**At "a rigid slider on a periodic substrate".** The premises are these. A graphene flake of $N$ carbon atoms at positions $\mathbf r_j$ moves in the plane above hexagonal boron nitride. Neither body deforms, the twist angle is held, and the height is fixed. Each atom has the same potential energy $V(\mathbf r)$, which has the period of the substrate. For a displacement $\mathbf X$ the total energy is the sum of the atomic ones. With the Fourier series $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ it becomes

$$U(\mathbf X)=\sum_{j=1}^{N}V(\mathbf r_j+\mathbf X)=\sum_{\mathbf G}V_{\mathbf G}\,S(\mathbf G)\,e^{i\mathbf G\cdot\mathbf X},\qquad S(\mathbf G)=\sum_{j=1}^{N}e^{i\mathbf G\cdot\mathbf r_j}.$$

The shape of the slider enters through $S$ alone. The term $\mathbf G=0$ is constant and gives no force. Of the others, the model keeps the six shortest vectors, of common length $G=4\pi/(\sqrt3\,a_s)$, where $a_s$ is the substrate's lattice constant. Since $V$ is real, $V_{-\mathbf G}=V_{\mathbf G}^*$. A threefold axis of the substrate connects three of the six, so all six have one modulus, $|V_{\mathbf G}|=V_1$. A pair $\pm\mathbf G$ contributes a cosine of amplitude $2V_1|S(\mathbf G)|$.

**At "hence the static friction is proportional to $|S|$".** Friction is a force, and six waves interfere in it, so the step needs a proof. Define $F_s=\max_{\mathbf X}|\nabla U|$. A constant lateral force larger than $F_s$ cannot be balanced at any position.

For an upper bound, add the moduli of the six terms of $\nabla U$. For a lower bound, extract one Fourier coefficient by averaging over a substrate cell:

$$\big\langle \nabla U\,e^{-i\mathbf G\cdot\mathbf X}\big\rangle_{\mathbf X}=i\mathbf G\,V_{\mathbf G}S(\mathbf G).$$

The modulus of an average is at most the average of the modulus, which is at most $F_s$. Together,

$$G V_1\max_{\mathbf G}|S(\mathbf G)|\;\le\;F_s\;\le\;G V_1\sum_{\mathbf G}|S(\mathbf G)| .$$

The right side is at most six times the left side. The power of $N$ in the largest $|S|$ is therefore the power of $N$ in $F_s$.

For an ensemble of sliders, square the bounds and average. The Cauchy–Schwarz inequality for six terms gives

$$G^2V_1^2\max_{\mathbf G}\langle|S|^2\rangle\le\langle F_s^2\rangle\le 6\,G^2V_1^2\sum_{\mathbf G}\langle|S|^2\rangle ,$$

so root-mean-square values scale together as well.

**At "graphene has two atoms per cell".** Let the flake consist of whole cells at lattice vectors $\boldsymbol\ell$, with atoms at $\boldsymbol\ell$ and $\boldsymbol\ell+\boldsymbol\tau$. Take lattice vectors $\mathbf a_1,\mathbf a_2$ of length $a_f$ at an angle $2\pi/3$, and $\boldsymbol\tau=(2\mathbf a_1+\mathbf a_2)/3$. Then

$$S(\mathbf G)=f(\mathbf G)\,\Lambda(\mathbf G),\qquad f=1+e^{i\mathbf G\cdot\boldsymbol\tau},\qquad \Lambda=\sum_{\boldsymbol\ell}e^{i\mathbf G\cdot\boldsymbol\ell}.$$

The factor $f$ does not depend on the size of the flake. Scaling is decided by $\Lambda$, provided $f\neq0$.

Let $\mathbf g_0$ be the reciprocal vector of the flake nearest to $\mathbf G$, and put $\mathbf q=\mathbf G-\mathbf g_0$. Because $e^{i\mathbf g_0\cdot\boldsymbol\ell}=1$, $\mathbf G$ may be replaced by $\mathbf q$ in $\Lambda$. The wave $e^{i\mathbf q\cdot\mathbf r}$ is the moiré wave: it records how the registry drifts across the flake.

**At "commensurate: $N^1$".** If $\mathbf q=0$, each term of $\Lambda$ is 1, and $\Lambda=N/2$. For the first shell $\mathbf G\cdot\boldsymbol\tau$ equals $\pm2\pi/3$ up to multiples of $2\pi$, so $|f|=1$. Thus $|S|=N/2$ and $F_s\propto N$. The prefactor is one half because the two sublattices partly cancel.

**At "amorphous: $N^{1/2}$".** Here the slider is not a lattice. The premise is that the phases $\mathbf G\cdot\mathbf r_j$ are independent and uniformly distributed on a circle. Expand the square:

$$\langle|S|^2\rangle=\sum_{j}1+\sum_{j\ne k}\langle e^{i\mathbf G\cdot\mathbf r_j}\rangle\langle e^{-i\mathbf G\cdot\mathbf r_k}\rangle=N .$$

The double sum vanishes because each mean vanishes. The root-mean-square friction therefore grows as $N^{1/2}$.

**At "replace the sum over the disc by an integral".** Over a disc of radius $R$ the integral is

$$D(k)=\int_{r<R}e^{i\mathbf k\cdot\mathbf r}\,d^2r=2\pi\int_0^R rJ_0(kr)\,dr=\frac{2\pi R\,J_1(kR)}{k}.$$

The angular integration gives $J_0$, and the radial one uses $(xJ_1)'=xJ_0$. The replacement $\Lambda\to D(q)/A_c$, with $A_c$ the area of a flake cell, smooths the jagged rim. The rim also contributes to the friction of an incommensurate disc, so it has to be counted.

Let the disc have its centre at $\mathbf c$, and keep the cells whose lattice point lies inside. The function

$$P(\mathbf c)=e^{-i\mathbf q\cdot\mathbf c}\Lambda(\mathbf c)=\sum_{\boldsymbol\ell}h(\boldsymbol\ell-\mathbf c),\qquad h(\mathbf u)=e^{i\mathbf q\cdot\mathbf u}\ \text{for}\ u<R,\ \text{otherwise }0,$$

has the period of the flake lattice, since a shift of $\mathbf c$ by a lattice vector merely relabels the sum. Substitute $\mathbf u=\boldsymbol\ell-\mathbf c$ in its Fourier coefficients. The integrals over single cells join into one over the plane, and the coefficients are $D(|\mathbf q+\mathbf g|)/A_c$, one for each reciprocal vector $\mathbf g$ of the flake. Parseval's theorem then gives, for centres spread uniformly over a cell,

$$\langle|\Lambda|^2\rangle_{\mathbf c}=\frac1{A_c^2}\sum_{\mathbf g}D(|\mathbf q+\mathbf g|)^2 .$$

The smooth integral is the term $\mathbf g=0$. The jagged rim is the rest.

**At "incommensurate disc: $N^{1/4}$".** Incommensurate means here that $\mathbf q+\mathbf g\ne0$ for every $\mathbf g$. The function $xJ_1(x)^2$ is bounded for $x>0$, so each term $D(k)^2$ is at most a constant times $R/k^3$. The number of reciprocal vectors in a ring of radius $k$ and fixed width grows as $k$, so $\sum_{\mathbf g}|\mathbf q+\mathbf g|^{-3}$ converges. Hence $\langle|\Lambda|^2\rangle$ grows no faster than $R$.

It grows no more slowly either. For large $x$, $J_1(x)^2\to\frac{2}{\pi x}\cos^2(x-\tfrac{3\pi}4)$, and the squared cosine averages to one half. Average over radii between $R$ and $2R$, with mean radius $\bar R$. For $R\to\infty$,

$$\langle|\Lambda|^2\rangle\to\frac{4\pi\bar R}{A_c^2}\sum_{\mathbf g}\frac1{|\mathbf q+\mathbf g|^3}.$$

The mean number of atoms is $2\pi R^2/A_c$, so $R\propto N^{1/2}$. The root-mean-square sum, and with it the friction for $f\ne0$, grows as $R^{1/2}\propto N^{1/4}$. Rim and smooth part share this exponent.

**At "a polygon does better than a disc".** Take a triangular flake with lattice points $m\mathbf a_1+k\mathbf a_2$, where $0\le k\le m\le n-1$. Its sides run along $\mathbf a_1$, $\mathbf a_2$ and $\mathbf a_1+\mathbf a_2$, which have equal length. It contains $n(n+1)/2$ cells, so $N=n(n+1)$. Write $\alpha=\mathbf G\cdot\mathbf a_1$, $\beta=\mathbf G\cdot\mathbf a_2$, $z_\alpha=e^{i\alpha}$ and $z_\beta=e^{i\beta}$. Two geometric series in succession give

$$\Lambda=\sum_{m=0}^{n-1}z_\alpha^m\,\frac{z_\beta^{m+1}-1}{z_\beta-1}
=\frac1{z_\beta-1}\left[z_\beta\frac{(z_\alpha z_\beta)^n-1}{z_\alpha z_\beta-1}-\frac{z_\alpha^n-1}{z_\alpha-1}\right].$$

This holds if none of $\alpha$, $\beta$, $\alpha+\beta$ is a multiple of $2\pi$: no side runs along a wavefront of the moiré wave. Call this the misaligned case. A numerator has modulus at most 2, and $|e^{ix}-1|=2|\sin(x/2)|$. Therefore, for every $n$,

$$|\Lambda|\le B=\frac{1}{2|\sin\frac\beta2|}\left[\frac1{|\sin\frac{\alpha+\beta}2|}+\frac1{|\sin\frac\alpha2|}\right].$$

The bound contains no $n$. If the condition holds for all six $\mathbf G$, the friction is bounded as the area grows: this is $N^0$.

It does not die out either. As a function of $n$, the bracket is a constant plus two oscillations, with frequencies $\alpha+\beta$ and $\alpha$. The condition makes these frequencies distinct from each other and from zero, so cross terms average out over $n$. The mean of $|\Lambda|^2$ is then at least

$$\frac1{|z_\beta-1|^2}\left[\frac1{|z_\alpha z_\beta-1|^2}+\frac1{|z_\alpha-1|^2}\right]>0 .$$

A hexagon with sides along lattice rows is a triangle with three corner triangles removed. Each of the four sums obeys the same bound, so $|\Lambda|\le4B$ and the exponent is again zero.

**At "except when an edge follows the moiré".** Let $\beta$ be a multiple of $2\pi$ while $\alpha$ is not. All cells in a row parallel to $\mathbf a_2$ now add in phase, and the inner sum is $m+1$. Differentiation of the geometric series gives

$$\Lambda=\sum_{m=0}^{n-1}(m+1)z_\alpha^m=\frac{n z_\alpha^n}{z_\alpha-1}+\frac{1-z_\alpha^n}{(z_\alpha-1)^2}.$$

The second term is bounded, while the first has modulus $n/|z_\alpha-1|$. Thus $|\Lambda|\propto n\propto N^{1/2}$ for large $n$. The exponent equals the amorphous one, but its cause is coherence along one edge, not chance.

This case occurs at zero twist with unequal lattice constants. Then $\mathbf q$ is parallel to $\mathbf g_0$, and each first-shell $\mathbf g_0$ is perpendicular to a lattice row. A triangle cut along lattice rows then has an edge on a wavefront for each $\mathbf G$. "Misaligned" therefore demands a twist here, and a mismatch alone does not suffice.

**At "the locking peak has angular width $a/L$".** Let $g=4\pi/(\sqrt3\,a_f)$ be the length of $\mathbf g_0$, and $\theta$ the twist, with $|\theta|\le\pi/6$. The law of cosines gives

$$q^2=(G-g)^2+4Gg\sin^2\tfrac\theta2 .$$

For a disc, the smooth term $D(q)/A_c$ has its main lobe at $qR<j$, where $j=3.832$ is the first positive zero of $J_1$. At fixed $qR$ it grows as $R^2$, whereas the root-mean-square contribution of the rim grows as $R^{1/2}$.

With equal lattice constants $a$ and diameter $L=2R$, the lobe ends at

$$2\sin\frac{\theta}{2}=\frac{\sqrt3\,j}{2\pi}\,\frac aL ,$$

with prefactor $1.06$. For $L\gg a$ this is a half-width of about $a/L$ in radians.

With unequal constants, $q$ cannot fall below $|G-g|$. The lobe can be entered only if $R<j/|G-g|$, and it then ends at

$$4Gg\sin^2\frac\theta2=\frac{j^2}{R^2}-(G-g)^2 .$$

For larger discs the twist no longer leads into the main lobe. The rule $a/L$ therefore carries the premise of matched lattices.

**At "for example".** Consider a model of graphene on hexagonal boron nitride with assumed lattice constants $a_s=0.25$ nm and $a_f=0.245$ nm, and an assumed Fourier amplitude $V_1=1$ meV per atom. The flake is the triangle with $n=100$, hence $N=10100$ atoms. Three registries are compared:

1. a flake stretched to $a_f=a_s$, without twist;
2. the unstretched flake, without twist;
3. the unstretched flake, twisted by $5$°.

Let $\kappa=Ga_f$. With the substrate turned by $\theta$ relative to the flake, one of the six vectors gives

$$\alpha=\kappa\cos\!\left(\tfrac\pi6+\theta\right),\qquad \beta=\kappa\cos\!\left(\theta-\tfrac\pi2\right).$$

At $\theta=0$ this means $\beta=0$, the edge case. The lattice triangle has a threefold axis, and $|\Lambda(-\mathbf G)|=|\Lambda(\mathbf G)|$, so all six vectors share one $|\Lambda|$. The two-atom factor can differ among the three pairs:

$$|f_s|=2\left|\cos\!\left[\frac{2\pi a_f}{3a_s}\cos\!\left(\theta+\frac{s\pi}3\right)\right]\right|,\qquad s=0,1,2 .$$

The force bounds become $GV_1|\Lambda|\max_s|f_s|\le F_s\le2GV_1|\Lambda|\sum_s|f_s|$. They give:

| Registry | $\lvert\Lambda\rvert$ | lower bound on $F_s$ (nN) | upper bound on $F_s$ (nN) |
|---|---|---|---|
| 1. commensurate | 5050 | 23.5 | 141 |
| 2. edges along the moiré | 796 | 3.84 | 22.2 |
| 3. misaligned | 25.9 | 0.156 | 0.717 |

The intervals do not overlap, so the friction falls from each registry to the next. For the third registry the size-independent bound is $B=27.6$. A triangle of any size at this twist therefore has $F_s\le0.764$ nN in the model, which is below the lower bound for the second registry at $n=100$.

The three registries start together for the smallest triangles and then separate: the commensurate sum grows fastest, the sum with edges along the moiré grows more slowly, and the misaligned one oscillates below the bound $B$. Plotted is $|\Lambda|$ against the number $n$ of cells along an edge, with one point for each whole $n$ in the misaligned case. The lattice constants are held at $a_s=0.25$ nm and $a_f=0.245$ nm, except that the commensurate flake is stretched to $a_f=a_s$, and the misaligned flake is twisted by $5$°.

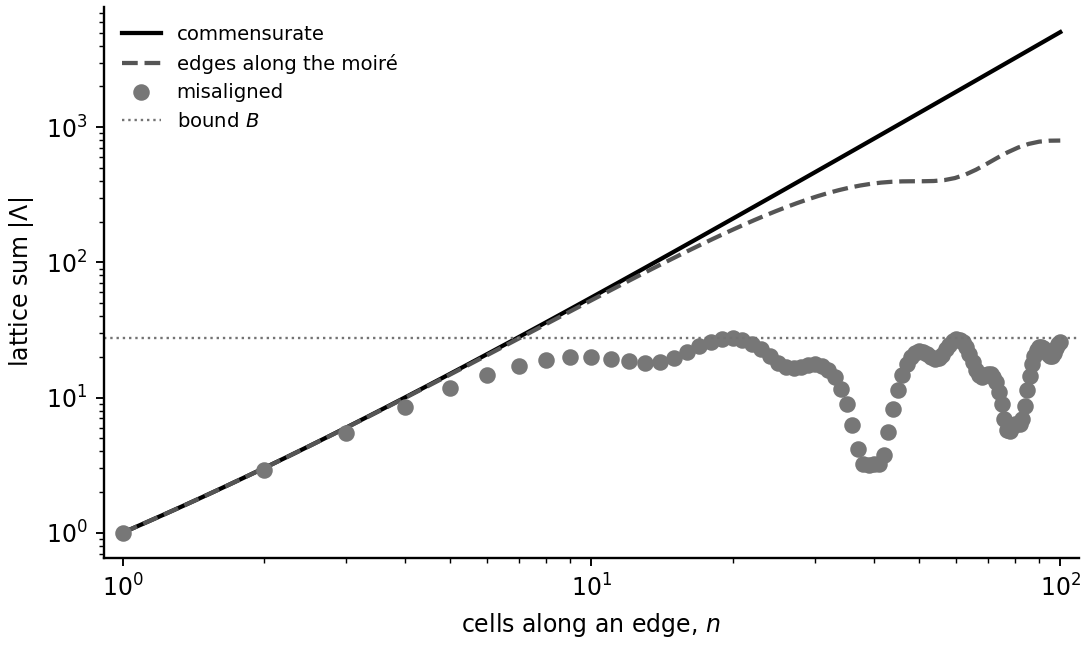

